\section*{Diffusion-limited residual charge under a CCD gate}

\subsection*{Result}

A packet of holes lies uniformly under a gate of length $L$ in a p-channel charge-coupled device. From $t=0$ on, the end $x=L$ is open to a receiving well that absorbs every hole reaching it, while the end $x=0$ stays blocked. If the holes move by diffusion with a constant coefficient $D$, the fraction $f(t)$ of the packet still under the gate at $t>0$ is
\begin{equation}
f(t)=\frac{8}{\pi^2}\sum_{m=0}^{\infty}\frac{e^{-(2m+1)^2t/\tau}}{(2m+1)^2},
\qquad \tau=\frac{4L^2}{\pi^2D}.
\label{full}
\end{equation}
The late residual fraction is the first term of this sum,
\begin{equation}
f_1(t)=\frac{8}{\pi^2}\exp\!\left(-\frac{\pi^2Dt}{4L^2}\right).
\label{late}
\end{equation}
Here ``late'' means that $f/f_1$ tends to 1 as $t/\tau$ grows. The difference is bounded at every $t>0$ by
\begin{equation}
0<\frac{f(t)}{f_1(t)}-1\le\left(\frac{\pi^2}{8}-1\right)e^{-8t/\tau}.
\label{bound}
\end{equation}

\subsection*{Model and conventions}

The coordinate $x$ runs along the transfer direction, from the blocked end to the open end. The hole density $p(x,t)$ is counted per unit area of the channel, so that a channel of width $W$ holds
\begin{equation}
N(t)=W\int_0^L p(x,t)\,dx
\end{equation}
holes under the gate, and $f(t)=N(t)/N(0)$. The density does not vary across the width.

The potential under the gate is flat along $x$, and the field of the packet itself is left out of the model. The flux of holes toward larger $x$ is then $J=-D\,\partial p/\partial x$. No hole is generated, trapped or lost by recombination under the gate. Conservation of holes gives
\begin{equation}
\frac{\partial p}{\partial t}=D\frac{\partial^2p}{\partial x^2},
\qquad 0<x<L,\quad t>0.
\label{diff}
\end{equation}
The blocked end carries no flux, and the absorbing end holds the density at zero:
\begin{equation}
\frac{\partial p}{\partial x}(0,t)=0,\qquad p(L,t)=0,\qquad t>0.
\label{bc}
\end{equation}
The initial packet is uniform, $p(x,0)=p_0$ for $0\le x<L$. The solution meant throughout is the one with $0\le p\le p_0$ that is smooth on $0\le x\le L$ for $t>0$ and tends to $p_0$ at each $x<L$ as $t\to0$.

The charge of a hole is $+e$, so the charge under the gate is $+eN$. The sign of the carrier does not enter $f$, because equations \eqref{diff} and \eqref{bc} contain no charge.

\subsection*{Values for a model gate}

Take a gate of length 5 $\mu$m and an assumed hole diffusion coefficient of 10 cm$^2$/s. The decay time of the model is then $\tau=$ 10.1 ns. Since $\tau$ is proportional to $L^2/D$, halving the gate length at fixed $D$ divides it by four.

If the receiving well stays open for 50 ns, equation \eqref{late} leaves a fraction of 0.583 percent under the gate. To find the time at which the late form reaches a chosen fraction $\varepsilon<8/\pi^2$, set $f_1=\varepsilon$ and take the natural logarithm:
\begin{equation}
t_\varepsilon=\tau\ln\frac{8}{\pi^2\varepsilon}.
\end{equation}
For a fraction of 0.01 percent this time is 91.2 ns.

The table compares the full sum with its first term. The last column is the shortfall $1-f_1/f$ in percent.

\begin{center}
\begin{tabular}{cccc}
$t/\tau$ & $f$ & $f_1$ & shortfall (\%)\\
\hline
$1/10$ & 0.7728 & 0.7334 & 5.1\\
$1/4$ & 0.6408 & 0.6313 & 1.5\\
$1/2$ & 0.4926 & 0.4916 & 0.20\\
$3/4$ & 0.3830 & 0.3829 & 0.028
\end{tabular}
\end{center}

For all $t\ge\tau/2$ the bound \eqref{bound} limits the relative excess of $f$ over $f_1$ to 0.43 percent. Both times computed above lie in this range.

The fraction also fixes the statistics of a small packet. Let exactly $N_0$ holes start under the gate, at independent and uniformly distributed positions, and let them diffuse independently. Each is still there at time $t$ with probability $f(t)$, so the residual count is binomial, with mean $N_0f$ and standard deviation $\sqrt{N_0f(1-f)}$. For $N_0=$ 1000 and the opening time of 50 ns, the late form gives a mean of 5.83 holes and a standard deviation of 2.41 holes.

\subsection*{First derivation: projection on cosine modes}

This route follows the overlap of the density with functions chosen to remove the boundary terms. Define
\begin{equation}
\phi_m(x)=\cos k_mx,\qquad k_m=\frac{(2m+1)\pi}{2L},\qquad m=0,1,2,\dots
\end{equation}
Each function satisfies $\phi_m'(0)=0$ and $\phi_m(L)=0$, the same conditions as the density, and $\phi_m''=-k_m^2\phi_m$.

\paragraph{Decay of one overlap.} Let
\begin{equation}
a_m(t)=\int_0^L\phi_m(x)\,p(x,t)\,dx .
\end{equation}
Differentiate with respect to time, insert equation \eqref{diff}, and integrate by parts twice:
\begin{equation}
\frac{da_m}{dt}
=D\left[\phi_m\frac{\partial p}{\partial x}-\phi_m'\,p\right]_0^L
+D\int_0^L\phi_m''\,p\,dx .
\end{equation}
At $x=L$ both $\phi_m$ and $p$ vanish. At $x=0$ both $\partial p/\partial x$ and $\phi_m'$ vanish. The bracket is therefore zero, and what remains is
\begin{equation}
\frac{da_m}{dt}=-Dk_m^2a_m,
\qquad a_m(t)=a_m(0)\,e^{-Dk_m^2t}.
\end{equation}
The rate is $Dk_m^2=(2m+1)^2\pi^2D/(4L^2)=(2m+1)^2/\tau$.

\paragraph{Initial overlap.} For the uniform packet,
\begin{equation}
a_m(0)=p_0\int_0^L\cos k_mx\,dx
=p_0\frac{\sin k_mL}{k_m}=\frac{(-1)^mp_0}{k_m},
\label{a0}
\end{equation}
because $k_mL=m\pi+\pi/2$. This is also the limit of $a_m(t)$ as $t\to0$: the density is bounded by $p_0$ and tends to $p_0$ at each $x<L$, so dominated convergence applies.

\paragraph{Return to the number of holes.} The functions $\phi_m$ are the eigenfunctions of a regular Sturm--Liouville problem. They are therefore mutually orthogonal and complete for square-integrable functions on $0<x<L$. Their squared norm is
\begin{equation}
\int_0^L\cos^2k_mx\,dx=\frac L2 .
\end{equation}
Parseval's relation for two functions $g$ and $p$ then reads
\begin{equation}
\int_0^Lg\,p\,dx=\frac2L\sum_{m=0}^{\infty}
\left(\int_0^Lg\,\phi_m\,dx\right)
\left(\int_0^Lp\,\phi_m\,dx\right).
\end{equation}
Choose $g=1$. The left side becomes $N(t)/W$, the first factor on the right is $(-1)^m/k_m$, and the second is $a_m(t)$. The two alternating signs cancel. Division by $N(0)/W=p_0L$ gives
\begin{equation}
f(t)=\frac{2}{L^2}\sum_{m=0}^{\infty}\frac{e^{-Dk_m^2t}}{k_m^2}
=\frac{8}{\pi^2}\sum_{m=0}^{\infty}
\frac{e^{-(2m+1)^2t/\tau}}{(2m+1)^2},
\end{equation}
which is equation \eqref{full}. Its first term is equation \eqref{late}.

\paragraph{Proof of the bound.} Put $p=p_0$ in Parseval's relation, again with $g=1$. The result is
\begin{equation}
\sum_{m=0}^{\infty}\frac1{(2m+1)^2}=\frac{\pi^2}{8}.
\label{odd}
\end{equation}
Divide the full sum by its first term:
\begin{equation}
\frac{f}{f_1}-1=\sum_{m=1}^{\infty}
\frac{e^{-4m(m+1)t/\tau}}{(2m+1)^2}.
\end{equation}
Every term is positive, and $4m(m+1)\ge8$ for $m\ge1$. Replacing each exponential by $e^{-8t/\tau}$ and using equation \eqref{odd} gives the bound \eqref{bound}.

\paragraph{Late profile and current.} The coefficient of $\phi_0$ in the expansion of $p$ is $2a_0/L$. The first term of the density is therefore
\begin{equation}
p_1(x,t)=\frac{4p_0}{\pi}\cos\!\left(\frac{\pi x}{2L}\right)e^{-t/\tau}.
\end{equation}
The prefactor of the late fraction is the product of two numbers: the amplitude $4/\pi$ of this mode in the uniform packet, and the mean $2/\pi$ of the cosine over the gate. The electric current into the receiving well that belongs to this term is
\begin{equation}
I_1=-eWD\frac{\partial p_1}{\partial x}(L,t)
=\frac{2D}{L^2}\,Q_0\,e^{-t/\tau},\qquad Q_0=eWLp_0 .
\end{equation}
It equals $-Q_0\,df_1/dt$, as conservation of charge requires.

\subsection*{Second derivation: Laplace transform in time}

This route uses no expansion in modes of the gate. It turns the diffusion equation into an ordinary differential equation, solves that in closed form, and inverts the transform of the residual fraction.

\paragraph{Transformed density.} For $s>0$ let
\begin{equation}
P(x,s)=\int_0^\infty e^{-st}p(x,t)\,dt .
\end{equation}
Integration by parts in time turns $\partial p/\partial t$ into $sP-p_0$. Equation \eqref{diff} becomes
\begin{equation}
D\frac{d^2P}{dx^2}=sP-p_0,\qquad P'(0)=0,\qquad P(L)=0 .
\end{equation}
A particular solution is the constant $p_0/s$. With $q=\sqrt{s/D}$, the solutions of the homogeneous equation are $\cosh qx$ and $\sinh qx$, and the condition at $x=0$ removes the second. The condition at $x=L$ fixes the remaining coefficient:
\begin{equation}
P(x,s)=\frac{p_0}{s}\left(1-\frac{\cosh qx}{\cosh qL}\right).
\end{equation}

\paragraph{Transformed fraction.} Integrate over the gate and divide by $p_0L$. With $z=qL=L\sqrt{s/D}$, the transform of $f$ is
\begin{equation}
F(s)=\frac1s\left(1-\frac{\tanh z}{z}\right).
\label{F}
\end{equation}

\paragraph{Partial fractions.} Write $b_m=(2m+1)\pi/2$. The Weierstrass product of the hyperbolic cosine is
\begin{equation}
\cosh z=\prod_{m=0}^{\infty}\left(1+\frac{z^2}{b_m^2}\right).
\end{equation}
Take the logarithm, differentiate with respect to $z$, and divide by $z$:
\begin{equation}
\frac{\tanh z}{z}=\sum_{m=0}^{\infty}\frac{2}{z^2+b_m^2}.
\label{tanh}
\end{equation}
Term-by-term differentiation is allowed because the differentiated series converges uniformly on every bounded interval of real $z$. In the limit $z\to0$ the left side tends to 1, so $\sum_m2/b_m^2=1$. Use this sum for the 1 in equation \eqref{F}:
\begin{equation}
F(s)=\frac1s\sum_{m=0}^{\infty}
\left(\frac2{b_m^2}-\frac2{z^2+b_m^2}\right)
=\frac1s\sum_{m=0}^{\infty}\frac{2z^2}{b_m^2(z^2+b_m^2)} .
\end{equation}
Since $z^2=sL^2/D$, the factor $1/s$ cancels:
\begin{equation}
F(s)=\sum_{m=0}^{\infty}\frac{2}{b_m^2}\,
\frac{1}{s+Db_m^2/L^2}.
\label{Fsum}
\end{equation}

\paragraph{Inversion.} The function $e^{-rt}$ has the transform $1/(s+r)$. Each term of equation \eqref{Fsum} is thus the transform of a positive exponential. Because all terms are positive, monotone convergence allows the sum and the time integral to be exchanged. Hence $F$ is the transform of
\begin{equation}
\sum_{m=0}^{\infty}\frac{2}{b_m^2}\,e^{-Db_m^2t/L^2}
=\frac{8}{\pi^2}\sum_{m=0}^{\infty}
\frac{e^{-(2m+1)^2t/\tau}}{(2m+1)^2}.
\end{equation}
This sum and $f$ are both continuous for $t>0$ and have the same transform. By Lerch's theorem they are equal. Equation \eqref{full} is proved a second time, and its first term is again equation \eqref{late}.

\paragraph{Mean residence time.} For a hole with a random uniform starting position, $f(t)$ is the probability that its exit time exceeds $t$. Its mean exit time is the integral of $f$ over all $t>0$, which is the limit of $F(s)$ as $s\to0$. From $\tanh z=z-z^3/3+\dots$ this limit is
\begin{equation}
\int_0^\infty f(t)\,dt=\frac{L^2}{3D}.
\end{equation}
For the model gate it is 8.33 ns. It is shorter than $\tau$, since $1/3<4/\pi^2$.

\paragraph{Early form.} The same transform yields a second series, suited to small $t$. For $z>0$,
\begin{equation}
\tanh z=1+2\sum_{n=1}^{\infty}(-1)^ne^{-2nz}.
\end{equation}
Define $\operatorname{ierfc}(u)=e^{-u^2}/\sqrt\pi-u\operatorname{erfc}(u)$. The function $2\sqrt t\,\operatorname{ierfc}(a/(2\sqrt t))$ with $a\ge0$ has the transform $s^{-3/2}e^{-a\sqrt s}$. With $\theta=Dt/L^2$, inversion of equation \eqref{F} term by term gives
\begin{equation}
f=1-2\sqrt{\theta}\left[\frac1{\sqrt\pi}
+2\sum_{n=1}^{\infty}(-1)^n\operatorname{ierfc}\!\left(\frac n{\sqrt\theta}\right)\right].
\end{equation}
As $\theta\to0$ the terms with $n\ge1$ vanish faster than any power of $\theta$, and $f$ approaches $1-2\sqrt{\theta/\pi}$. The packet thus starts to empty with a square-root law at the open end. The late exponential, extended back to $t=0$, starts from $8/\pi^2$ and not from 1, because by equation \eqref{odd} the terms $m\ge1$ of equation \eqref{full} make up the rest of the sum at $t=0$.

At what time does the late form $f_1$ become more accurate than the early form $1-2\sqrt{\theta/\pi}$? The plot shows how far each form falls short of the full sum $f$, in percent of $f$, against $t/\tau$; in this variable the curves are the same for every $L$ and $D$. They cross at $t/\tau=$ 0.53, where both forms are only 0.17 percent too low; the early form is the closer one before this time and the late form after it.

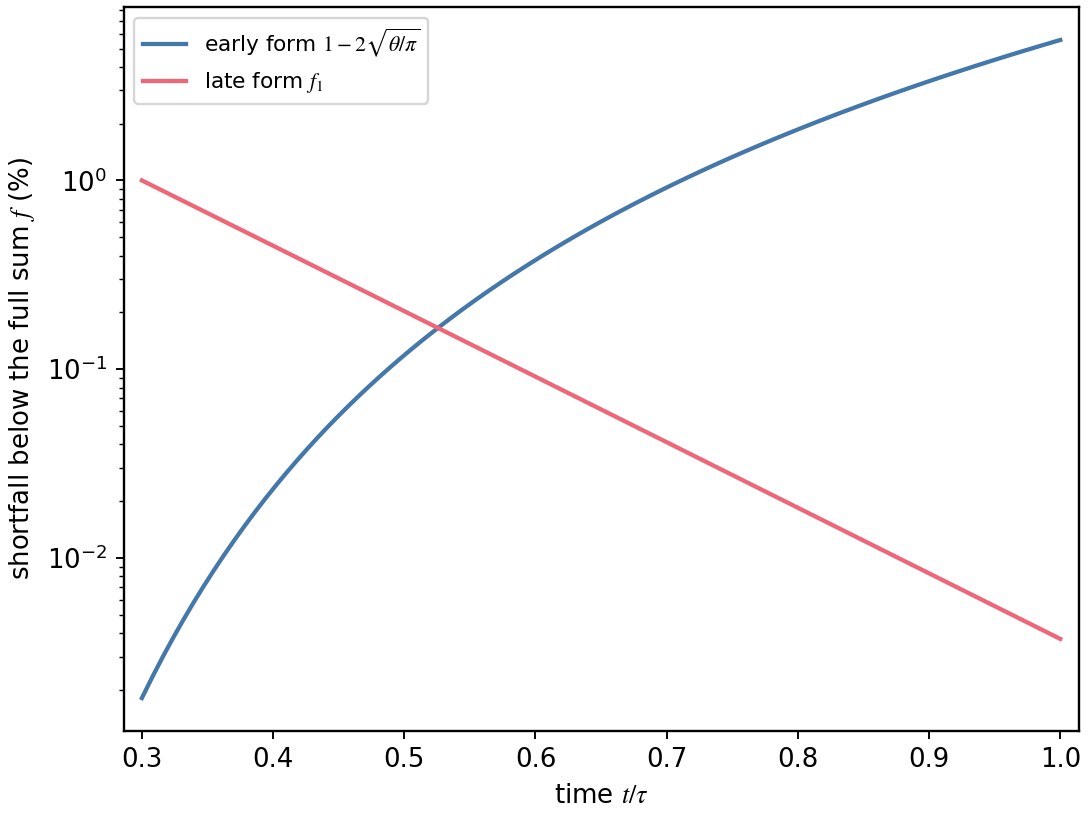

\subsection*{What each route assumes}

\paragraph{Shared premises.} Both routes start from the same boundary-value problem. They assume:
\begin{itemize}
\item motion along one coordinate, with a constant $D$;
\item no drift, neither from a fringing field of the neighbouring gates nor from the field of the packet itself;
\item no generation, trapping or recombination under the gate;
\item zero flux at $x=0$ and zero density at $x=L$ from $t=0$ on, so the receiving well opens at once and returns no hole;
\item a uniform initial density.
\end{itemize}

\paragraph{Premises of the first route.} The density must be smooth up to both ends for $t>0$, so that the integrations by parts hold. The cosines must be complete, which the Sturm--Liouville theorem supplies. The uniform start enters through equation \eqref{a0} and through $N(0)=Wp_0L$. For another square-integrable initial density $p(x,0)$, approached in the mean-square sense as $t\to0$, the rates stay the same and the late prefactor becomes
\begin{equation}
\frac{4}{\pi}\,
\frac{\int_0^L p(x,0)\cos(\pi x/2L)\,dx}{\int_0^L p(x,0)\,dx},
\end{equation}
provided that the packet is not empty. For a uniform density the ratio of integrals is $2/\pi$, and the prefactor returns to $8/\pi^2$.

\paragraph{Premises of the second route.} The transform must exist for $s>0$, which follows from $0\le p\le p_0$. The derivatives with respect to $x$ must be exchangeable with the time integral for $0\le x<L$, and $P$ must be continuous at $x=L$. The inversion rests on the Weierstrass product of $\cosh z$ and on Lerch's theorem. Completeness of the cosines is not used. The uniform start enters as the constant source $p_0$ in the transformed equation, and it is what makes $p_0/s$ a particular solution.